# Choosing a straight line for a bent curve

A chain of four sites holds four electrons that repel one another. Add a tiny average charge $\delta$ (negative means removal): how much lands on site 2? At zero temperature the answer has two slopes, $f^+$ for addition and $f^-$ for removal. Heat rounds the corner between them over a range set by the thermal width $s$, which is the small probability, at $\delta=0$, of finding the chain with five electrons, and equally with three. The figure compares this model's thermal curve with three straight lines, for $s$ and $|\delta|$ much smaller than one.

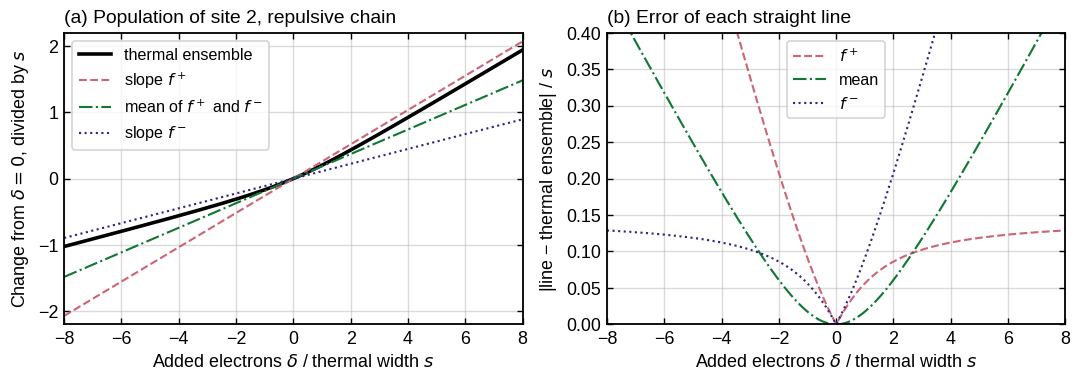

**1. Read the units.** Both axes are divided by $s$. Position 4 means $\delta=4s$, and an error of 0.1 means $0.1s$ electrons.

**2. Get the slopes from panel (a).** All the lines pass through the origin, so use their right-hand ends. The dashed line reaches about 2.1 at 8, giving $f^+\approx2.1/8\approx0.26$. The dotted line reaches about 0.9, giving $f^-\approx0.11$.

**3. Find the winner in panel (b).** At any horizontal position, the lowest curve marks the best line. Start at the left edge and follow the lowest curve to the right. The winner changes twice, from $f^-$ to the mean to $f^+$. Read off the two crossings: they bound the region where the mean is the best choice.

**4. Interpret the shapes.** Going right, the mean's error keeps growing, because its slope is wrong there. The $f^+$ error flattens instead. A constant error means parallel lines, which you can check in panel (a): the black curve climbs from about 0.9 at 4 to about 1.9 at 8, a slope of 0.25, close to $f^+$.

So where does the remaining offset come from? At $\delta=0$ the three-electron chain is present with probability $s$. Adding charge makes this chain rarer and the five-electron chain more common, both at once. Far to the right, the three-electron chain has almost gone. Its loss accounts for $s$ of the added charge, with response $f^-$; the growth of the five-electron share accounts for the other $\delta-s$, with response $f^+$:

$$\text{change on site 2}\;\to\; f^+(\delta-s)+f^-s=f^+\delta-(f^+-f^-)\,s .$$

The dashed error should therefore level off at $f^+-f^-\approx0.26-0.11=0.15$. At the right edge of panel (b) it is still a little below this ceiling and rising slowly.

**5. Carry the result further.** All three errors are proportional to $|f^+-f^-|$. Another site with a different pair of slopes would stretch or shrink panel (b) vertically, but the crossings would stay where they are.

**Try it.** You add $\delta=s$. Which line do you use? Now cool the chain until $s$ is five times smaller, keeping $\delta$ fixed. Your position moves from 1 to 5. Look at panel (b) again: the same added charge now calls for a different line.